# Growth estimator and mixed estimator for the hydrogen atom

## Problem

An electron of mass $m$ moves in the field of a fixed proton:

$$H=-\frac{\hbar^2}{2m}\nabla^2+V,\qquad V=-E_h\frac{a_0}{r}.$$

Here $a_0$ is the Bohr radius and $E_h=\hbar^2/(ma_0^2)$ is the hartree. The ground state $\phi_0\propto e^{-r/a_0}$ has energy $E_0=-E_h/2$, and the rest of the spectrum begins $\Delta=3E_h/8$ above it. Imaginary time $t$ is measured in units of $\hbar/E_h$ = 2.42 × 10⁻¹⁷ s.

A diffusion Monte Carlo run starts with $N_0$ = 1000 walkers distributed as $\psi_T^2$. The trial function is $\psi_T=e^{-\zeta r/a_0}$, with an assumed exponent $\zeta$ = 1.1. The reference energy is held at $E_T=E_0+\delta$ with $\delta$ = 0.01 $E_h$, so that $E_T$ = -0.49 $E_h$. The walkers are independent, there is no population control, and time is continuous in parts 1 to 3.

1. Derive the growth estimator and its relation to the mixed estimator.
2. Find the mixed estimate at the start and at long times.
3. Find the expected populations at $t_1$ = 20 $\hbar/E_h$ and $t_2$ = 70 $\hbar/E_h$, and the growth estimates for the windows $[t_1,t_2]$ and $[0,t_2]$.
4. Find the difference between the two estimates when walkers with the long-time distribution are weighted for one finite step $\epsilon$ = 0.01 $\hbar/E_h$.

## Solution

### 1. The identity

**The walker density is not normalised.** Let $\Phi$ obey $-\hbar\,\partial_t\Phi=(H-E_T)\Phi$, with $\Phi(0)=N_0\psi_T/\langle\psi_T|\psi_T\rangle$. The expected walker density is $f=\psi_T\Phi$, and its integral $N(t)=\int f\,d^3r$ is the expected population.

**The product rule separates motion from branching.** Define the diffusion constant $D=\hbar/2m$, the drift velocity $\mathbf v=2D\nabla\ln\psi_T$ and the local energy $E_L=H\psi_T/\psi_T=V-\hbar D\nabla^2\psi_T/\psi_T$. Then

$$D\nabla^2f-\nabla\cdot(\mathbf vf)=D\psi_T\nabla^2\Phi-D\Phi\nabla^2\psi_T .$$

Multiplying the equation for $\Phi$ by $\psi_T$ and eliminating $\psi_T\nabla^2\Phi$ gives

$$\partial_tf=-\nabla\cdot\mathbf J-\frac{E_L-E_T}{\hbar}f,\qquad \mathbf J=\mathbf vf-D\nabla f. \tag{1}$$

**Two surface terms have to vanish.** The current equals $D(\Phi\nabla\psi_T-\psi_T\nabla\Phi)$. Take $\Phi$ and its gradient to be bounded. The flux through a large sphere then vanishes because $\psi_T$ decays exponentially. The flux through a small sphere around the Coulomb singularity vanishes because $\mathbf J$ is bounded while the area shrinks as $r^2$. Drift and diffusion therefore conserve the population, and integrating (1) over space leaves

$$\hbar\frac{d\ln N}{dt}=E_T-E_{\rm mix}(t),\qquad E_{\rm mix}=\frac{\int fE_L\,d^3r}{\int f\,d^3r}=\frac{\langle\Phi|H|\psi_T\rangle}{\langle\Phi|\psi_T\rangle}. \tag{2}$$

The mixed estimator $E_{\rm mix}$ is thus the mean local energy of the walkers.

**The equality needs no equilibration.** Integrate (2) over a window of length $\tau$:

$$E_{\rm growth}\equiv E_T-\frac{\hbar}{\tau}\ln\frac{N(t+\tau)}{N(t)}=\frac1\tau\int_t^{t+\tau}E_{\rm mix}(t')\,dt'. \tag{3}$$

This holds for any window, including one in which the shape of $f$ is still changing.

**Each instant has equal weight in (3).** Pooling the local energies of all walkers in the window would instead weight each instant by $N(t')$. By (2), that average equals $E_T-\hbar[N(t+\tau)-N(t)]/\int N\,dt'$.

**The count is averaged before the logarithm is taken.** The count $n$ of a single run fluctuates about $N$, and Jensen's inequality gives $\langle\ln n\rangle\le\ln N$. For a window starting at $t=0$, where the count is fixed, the mean of single-run growth estimates is therefore no lower than (3).

### 2. The mixed estimate

**One radial moment covers both limits.** Differentiating the trial function gives

$$E_L=\left[-\frac{\zeta^2}{2}+(\zeta-1)\frac{a_0}{r}\right]E_h. \tag{4}$$

For a density proportional to $e^{-br/a_0}$, integration with the volume element $4\pi r^2dr$ gives $\langle a_0/r\rangle=b/2$ and $\langle a_0^2/r^2\rangle=b^2/2$.

At the start $f\propto\psi_T^2$, so $b=2\zeta$ and

$E_{\rm mix}(0)=(\zeta^2/2-\zeta)E_h$ = -0.4950 $E_h$.

This is the variational energy. By (2), the initial logarithmic growth rate is 0.0050 $E_h/\hbar$.

**The trial exponent cancels at long times.** Since $\psi_T$ overlaps $\phi_0$ and the excited components decay relative to it, the shape of $f$ tends to $\psi_T\phi_0$. Then $b=1+\zeta$ and

$$E_{\rm mix}(\infty)=\left[-\frac{\zeta^2}{2}+\frac{(\zeta-1)(\zeta+1)}{2}\right]E_h=-\frac{E_h}{2}=E_0 .$$

The growth rate tends to $\delta/\hbar$ = 0.01 $E_h/\hbar$, which corresponds to a doubling time $\hbar\ln2/\delta$ = 69.3 $\hbar/E_h$.

### 3. The growth estimate

**The population follows from the spectrum.** The formal solution for $\Phi$ gives

$$N(t)=N_0\frac{\langle\psi_T|e^{-(H-E_T)t/\hbar}|\psi_T\rangle}{\langle\psi_T|\psi_T\rangle}.$$

Write the normalised trial function as $\sqrt w\,\phi_0+\chi$, with $\phi_0$ normalised and $\chi$ orthogonal to it. Then $\langle\chi|\chi\rangle=1-w$, and the overlap integral of the two exponentials gives

$w=64\zeta^3/(1+\zeta)^6$ = 0.99321.

The population becomes

$$N(t)=N_0\,w\,e^{\delta t/\hbar}\,[1+\rho(t)],\qquad \rho(t)=\frac{\langle\chi|e^{-(H-E_0)t/\hbar}|\chi\rangle}{w}. \tag{5}$$

Every component of $\chi$, the continuum included, lies at least $\Delta$ above $E_0$. Hence $\rho$ is positive, decreases with time, and obeys

$$\rho(t)\le\frac{1-w}{w}\,e^{-\Delta t/\hbar}.$$

**The error in the reference energy drops out.** Inserting (5) into (3) produces $E_T-\delta=E_0$, so

$$E_{\rm growth}=E_0+\frac{\hbar}{\tau}\ln\frac{1+\rho(t)}{1+\rho(t+\tau)} .$$

With $\ln(1+\rho)\le\rho$ it follows that

$$0\le E_{\rm growth}-E_0\le\frac{\hbar}{\tau}\,\frac{1-w}{w}\,e^{-\Delta t/\hbar}. \tag{6}$$

The growth estimate tends to $E_0$ from above as either $t$ or $\tau$ increases, whatever the value of $\delta$.

**The late window returns the ground-state energy.** Dropping $\rho$ from (5) changes either population by at most 0.0046 walkers and gives

$N(t_1)$ = 1213.1, $\quad N(t_2)$ = 2000.1.

With $\tau=t_2-t_1$ = 50 $\hbar/E_h$,

$E_{\rm growth}$ = -0.49 $E_h$ − ($E_h$/50) ln(2000.1/1213.1) = **-0.5000** $E_h$.

By (6), the dropped terms raise this by at most 7.6 × 10⁻⁸ $E_h$. The value agrees with the long-time mixed estimate of part 2.

**The early window keeps the transient.** For $[0,t_2]$,

$E_{\rm growth}$ = -0.49 $E_h$ − ($E_h$/70) ln(2000.1/1000) = **-0.499903** $E_h$.

This lies 9.73 × 10⁻⁵ $E_h$ above $E_0$, and by (3) the time-averaged mixed estimate has the same excess. Since $1+\rho(0)=1/w$, the whole area under the transient is

$$\int_0^\infty[E_{\rm mix}(t)-E_0]\,dt=-\hbar\ln w ,$$

which is 0.00681 $\hbar$. Lengthening a window that starts at zero thus removes the excess as $1/\tau$, whereas delaying its start reduces the bound (6) exponentially.

Lengthening the window and delaying its start are compared in the figure for $\zeta$ = 1.1, with the growth estimate for $[0,t]$ and $E_{\rm mix}(t)$ evaluated by diagonalising $H$ in a basis of five radial functions. The mixed estimate approaches $E_0$ roughly exponentially, but the growth estimate, being its time average, retains the transient and joins the slow asymptote $-(\hbar/t)\ln w$. For a window of fixed length $\tau$ = 50 $\hbar/E_h$ that starts at $t$, the bound (6) falls along a straight line on the logarithmic scale and reaches 7.6 × 10⁻⁸ $E_h$ at $t_1$.

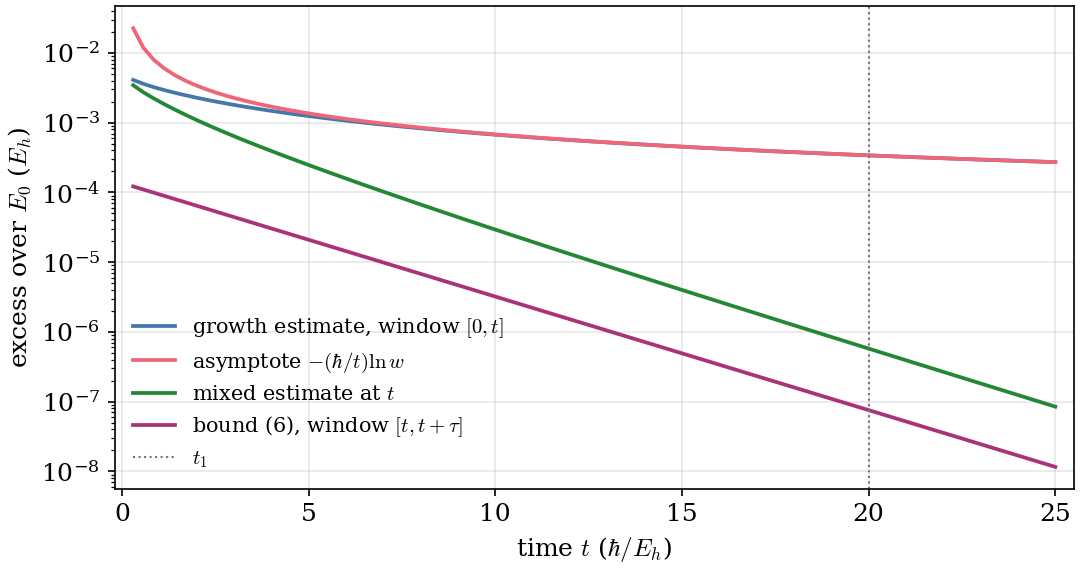

### 4. A finite step

**The weights must have a finite mean.** Let a step first move the walkers, conserving their number, and then weight each by $e^{-\epsilon(E_L-E_T)/\hbar}$. Let $p\propto\psi_T\phi_0$ be the normalised density just before the weighting. The expected population is multiplied by $Z(\epsilon)$, where

$$Z(s)=\int p\,e^{-s(E_L-E_T)/\hbar}\,d^3r .$$

For the chosen $\zeta>1$, (4) is bounded below and $Z$ is finite. For $\zeta<1$ the exponent would grow as $+1/r$ at the nucleus, and the integral would diverge.

**One estimate averages over the step, and the other samples its end.** Let $\bar E(s)$ and $\sigma^2(s)$ be the mean and variance of $E_L$ in the normalised density proportional to $p\,e^{-sE_L/\hbar}$. Differentiation gives

$$\hbar\frac{d\ln Z}{ds}=E_T-\bar E(s),\qquad \frac{d\bar E}{ds}=-\frac{\sigma^2(s)}{\hbar}.$$

The one-step growth estimate $E_T-(\hbar/\epsilon)\ln Z(\epsilon)$ is therefore the average of $\bar E(s)$ over $[0,\epsilon]$. The mixed estimate, measured after the weighting, is $\bar E(\epsilon)$. Integrating by parts,

$$E_{\rm growth}-E_{\rm mix}=\frac{1}{\hbar\epsilon}\int_0^\epsilon s\,\sigma^2(s)\,ds\simeq\frac{\epsilon\,\sigma^2(0)}{2\hbar}, \tag{7}$$

where the last form is the leading order in $\epsilon$.

The moments of part 2, with $b=1+\zeta$, give $\sigma(0)=|\zeta^2-1|E_h/2$ = 0.105 $E_h$. The leading-order difference is then **5.51 × 10⁻⁵** $E_h$, and numerical integration of $Z(\epsilon)$ and $\bar E(\epsilon)$ gives 5.43 × 10⁻⁵ $E_h$. The difference (7) vanishes as $\epsilon\to0$, which restores the continuous-time equality (3).